JOHNSON LIMIT FOR A SILICON COLLECTOR: A WORKED PROBLEM

THE PROBLEM

An npn bipolar transistor has a silicon collector layer of width W = 120 nm between its base and a heavily doped subcollector. The layer breaks down when the field anywhere in it reaches Ecrit = 3 × 10⁵ V/cm. Electrons cross the layer at an assumed constant velocity v = 10⁷ cm/s.

(a) Derive the upper limit for the product of transit frequency fT and breakdown voltage BV. Evaluate fT, BV and the product for this layer, with a uniform field and no delay outside the collector.

(b) Find the value that the product takes when the full transit time W/v is counted as the delay.

(c) For the device of part (a), find the frequency at which the magnitude of the current gain equals 1.

(d) Now let the layer have an assumed net donor density N = 5 × 10¹⁶ cm⁻³, and let the rest of the transistor add an assumed delay τ0 = 0.4 ps. Find BV, fT and their product. The static dielectric constant of silicon is εr = 11.7 at 300 K (compiled value, Ioffe Institute).

(e) Return to a uniform field, but keep τ0. A design calls for fT = 200 GHz. Find the layer width and the breakdown voltage that go with it.

CONVENTIONS AND PREMISES

The problem is one-dimensional. The coordinate x runs from 0 at the base edge of the layer to W at the subcollector edge. The layer is fully depleted, with fixed edges, both when fT is measured and when BV is measured. Currents and charges are taken per unit area, and J is the magnitude of the electron current density.

BV is the total potential drop across the layer at which the peak field magnitude reaches Ecrit. Ecrit is treated as a fixed number, independent of W and N. The applied reverse voltage is smaller than this drop by the built-in potential, taken as positive, so an upper limit for BV is also one for the applied voltage.

The current gain β is the ratio of the collector signal current to the base signal current. Recombination in the base is set to zero. At low frequency f the magnitude |β| then falls as 1/f, and fT is the frequency at which this low-frequency line, extended upward, reaches 1.

The signal voltage across the collector layer is set to zero when the transit delay is calculated. The charging of junction capacitances by signal voltages belongs to τ0, together with the delays of emitter and base. The charge of the moving electrons is left out of the static field.

SOLUTION

Step 1. From delay to fT

Let Q be the hole charge that the base contact must supply when the collector current density is J. Define the total delay as τ = dQ/dJ. A signal of angular frequency ω = 2πf, written with the time factor exp(jωt), then needs a base current jωτ times the collector current. Hence

|β| = 1/(ωτ) at low frequency, and fT = 1/(2πτ).   (1)

The delay is a sum, τ = τ0 + τC, where τC comes from electrons inside the collector layer.

Pause and predict: an electron needs the time W/v to cross the layer. Will τC be equal to W/v, or smaller? Ask where the positive charge sits that balances an electron in the middle of the layer.

Step 2. How the balancing charge is shared

Place a thin sheet of electrons with charge −σ per area at position x. Let F1 be the extra field that it causes between 0 and x, and F2 the extra field between x and W, both counted positive in the direction of increasing x. Two conditions fix them.

Zero signal voltage: F1 x + F2 (W − x) = 0.
Gauss's law at the sheet: ε(F2 − F1) = −σ, with ε = εr ε0.

Their solution is

F1 = (σ/ε)(1 − x/W),   F2 = −(σ/ε)(x/W).

The positive charge on the base edge is εF1 = σ(1 − x/W). The charge on the subcollector edge is −εF2 = σx/W. The two add up to σ, as neutrality demands.

So an electron that has just entered is balanced wholly from the base side, and one about to leave is balanced wholly from the collector side. In the middle, each side supplies half.

Step 3. The collector delay

A steady current density J at velocity v puts the electron charge (J/v) dx into each slice dx. The base supplies the fraction 1 − x/W of its balance:

QC = ∫₀ᵂ (J/v)(1 − x/W) dx = JW/(2v).

Differentiation with respect to J gives

τC = W/(2v).   (2)

If your prediction was half the transit time, it was right: the factor 1 − x/W has the average 1/2 over the layer.

With the data of the problem,

τC = (120 nm) / [2 × (10⁷ cm/s)] = 0.600 ps.

Step 4. The breakdown voltage

The potential drop is the integral of the field magnitude E(x) over the layer. Since E(x) cannot exceed Ecrit before breakdown,

BV = ∫₀ᵂ E(x) dx ≤ Ecrit W.   (3)

Equality holds when the field equals Ecrit throughout the layer, which is the uniform case.

Pause and predict: a wider layer holds more voltage but takes longer to cross. When fT and BV are multiplied, what power of W will remain?

Step 5. The limit, part (a)

Because τ0 is not negative, τ ≥ τC. Equations (1) and (2) therefore give

fT ≤ 1/(2πτC) = v/(πW).   (4)

Multiply (4) by (3). The width cancels:

fT BV ≤ Ecrit v/π.   (5)

This is the Johnson limit for the collector delay W/(2v). The power of W is zero.

The bound also covers a velocity that varies along the layer, provided that it nowhere exceeds v. In that case each slice contributes at least (1 − x/W) dx/v to the delay, so τC is at least W/(2v), and (4) still holds.

Now the numbers. With a uniform field and τ0 = 0, both inequalities become equalities:

BV = (3 × 10⁵ V/cm)(120 nm) = 3.60 V,

fT = 1/[2π × (0.600 ps)] = 265 GHz,

fT BV = (3 × 10⁵ V/cm)(10⁷ cm/s)/π = 9.55 × 10¹¹ V/s = 955 V·GHz.

The units work out directly: V/cm times cm/s is V/s, and 1/s is Hz. Since v is assumed, these are results of the model collector.

Step 6. Counting the full transit time, part (b)

Suppose that the whole electron charge JW/v is assigned to the base. The delay then becomes W/v, and the frequency becomes v/(2πW). Multiplication by BV = Ecrit W gives

(fT BV)full = Ecrit v/(2π) = 477 V·GHz.   (6)

This is half of (5). The difference lies in the charge σx/W of Step 2, which the subcollector supplies and which (6) charges to the base. When a value of the Johnson limit is quoted, the delay convention must be quoted with it.

Step 7. Where the gain really reaches 1, part (c)

The frequency fT is an extrapolation. To find the actual crossing, the phase of the electron wave in the layer must be kept.

Let the signal current density entering the layer be J0. With τ0 = 0 this is also the emitter signal current. At position x the electron current is J0 exp(−jωx/v), because it arrives later by x/v.

The sum of electron current and displacement current is the same at every x. The displacement current averages to zero over the layer, since the signal voltage is zero. The collector signal current JC is therefore the average of the electron current. With θ = ωW/v,

JC = J0 [1 − exp(−jθ)]/(jθ).

The base supplies the difference J0 − JC, so

β = JC/(J0 − JC) = [1 − exp(−jθ)] / [jθ − 1 + exp(−jθ)].

Taking squared magnitudes of numerator and denominator gives

|β|² = (2 − 2 cos θ) / (2 − 2 cos θ + θ² − 2θ sin θ).   (7)

First check the low-frequency end. For small θ the numerator tends to θ² and the denominator to θ⁴/4, so |β| tends to 2/θ. The extended line reaches 1 at θ = 2, that is, at f = v/(πW). This agrees with (4) by a route that does not use the charge integral of Step 3.

Pause and predict: will the true curve reach 1 below θ = 2, at it, or above it? Look at the two extra terms in the denominator of (7).

The magnitude is 1 when the extra terms cancel, θ² − 2θ sin θ = 0, or

θ = 2 sin θ.   (8)

The ratio (sin θ)/θ falls steadily from 1 to 0 as θ goes from 0 to π. Beyond π its magnitude is at most 1/π, which is less than 1/2. So (8) has one positive solution, θ1 = 1.895. Since sin θ1 is less than 1, it lies below 2.

The frequency is

f1 = θ1 v/(2πW) = 251 GHz,

which is 94.8 percent of the extrapolated fT. For this device the product of BV and the true crossing frequency is therefore below the limit (5) by the same factor.

Step 8. A sloping field and an added delay, part (d)

Pause and predict: donors in the layer make the field slope. The peak may still be no higher than Ecrit. Does BV rise or fall?

Poisson's equation gives the field magnitude a constant slope qN/ε, where q is the elementary charge. The peak is at the base edge:

E(x) = Ecrit − qNx/ε.

The total fall of the field across the layer is

qNW/ε = 9.28 × 10⁴ V/cm.

This is less than Ecrit, so the field stays positive up to x = W and the layer is fully depleted at breakdown. The drop is

BV = ∫₀ᵂ E(x) dx = Ecrit W − qNW²/(2ε).   (9)

The first term is 3.60 V and the second is 0.557 V, so

BV = 3.04 V.

The voltage has fallen, because the peak is fixed and the rest of the layer lies below it. The second term is also the smallest total drop that keeps the layer fully depleted, and the premise of full depletion requires the fT measurement to use at least this drop.

The total delay is

τ = τ0 + τC = 0.4 ps + 0.600 ps = 1 ps,

and equation (1) gives

fT = 1/(2πτ) = 159 GHz.

The product is

fT BV = (159 GHz)(3.04 V) = 484 V·GHz.

To see which effect costs more, divide (9) by Ecrit W and divide τC by τ. The product then separates into the limit and two factors:

fT BV = (Ecrit v/π) × [1 − qNW/(2εEcrit)] × [τC/(τ0 + τC)].   (10)

The field factor is 0.845 and the delay factor is 0.600. In this model the added delay costs more than the slope of the field. Together they leave 50.7 percent of the limit.

Step 9. Designing for a given fT, part (e)

Pause and predict: limit (5) alone would allow BV = Ecrit v/(πfT). With τ0 present, is the loss of voltage a fixed fraction of this value or a fixed number of volts?

The delay budget follows from (1):

1/(2πfT) = 1/[2π × (200 GHz)] = 0.796 ps.

This exceeds τ0, so a positive time remains for the collector:

τC = 1/(2πfT) − τ0 = 0.396 ps.

Equation (2) turns this into a width:

W = 2vτC = 79.2 nm.

For a uniform field, BV = Ecrit W becomes

BV = Ecrit v/(πfT) − 2Ecrit vτ0.   (11)

The first term is what limit (5) allows, 4.77 V. The second is a fixed number of volts, whatever the target frequency:

2Ecrit vτ0 = 2 × (3 × 10⁵ V/cm)(10⁷ cm/s)(0.4 ps) = 2.40 V.

The design therefore reaches

BV = 2.37 V.

Equation (11) gives a positive voltage when 2πfTτ0 < 1. As fT rises toward 1/(2πτ0), the width and the voltage both go to zero.

How much breakdown voltage does the added delay cost at each target frequency? The plot shows BV against fT for a uniform field, from limit (5) and from equation (11), with Ecrit = 3 × 10⁵ V/cm, v = 10⁷ cm/s and τ0 = 0.4 ps held fixed while the width is adjusted to each fT. The vertical gap between the curves is 2.40 V everywhere, so it takes a growing share of the allowed voltage as fT rises, until nothing is left near 398 GHz.

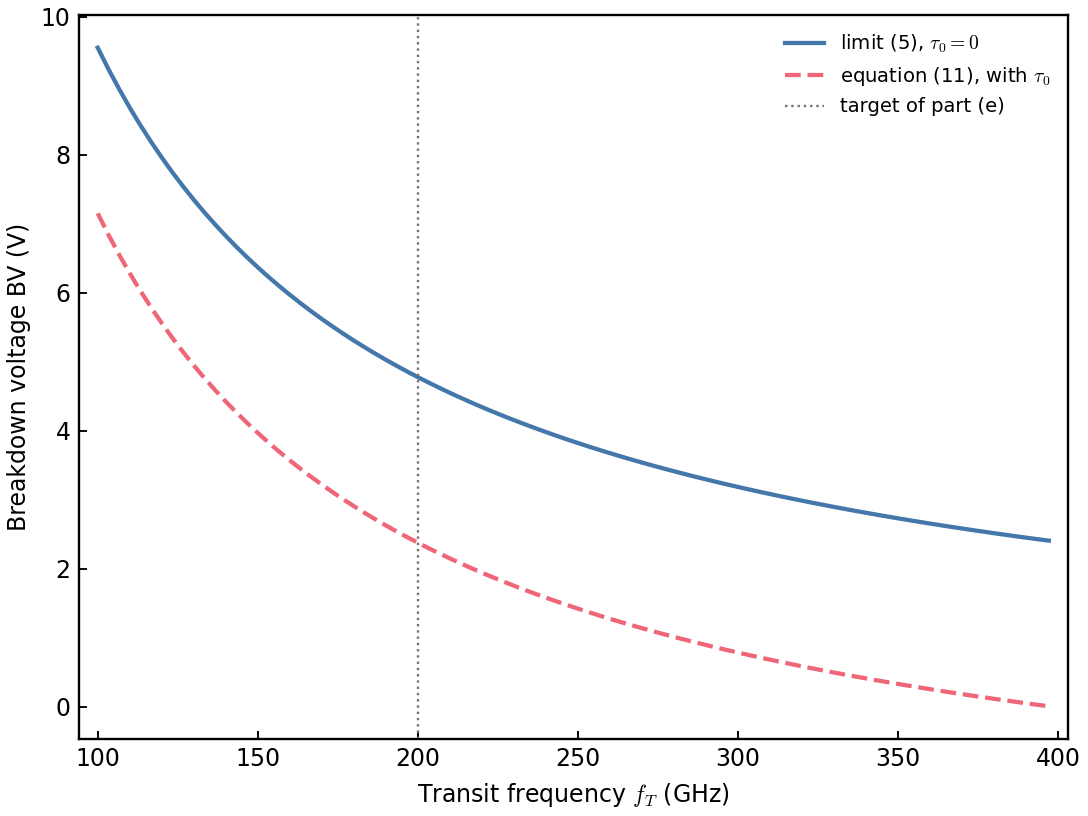

A LAST PREDICTION

Keep the uniform field and the delay τ0, and double the original width to 240 nm. Before reading on, decide what happens to BV, to fT and to their product.

BV doubles. The collector delay doubles too, but τ0 does not, so fT falls by less than a factor of 2. The product

fT BV = Ecrit W / [2π(τ0 + W/(2v))]

rises from 573 V·GHz to 716 V·GHz. As W grows without bound at fixed Ecrit, v and τ0, it approaches Ecrit v/π from below. With τ0 = 0 it equals Ecrit v/π at every width, as in part (a).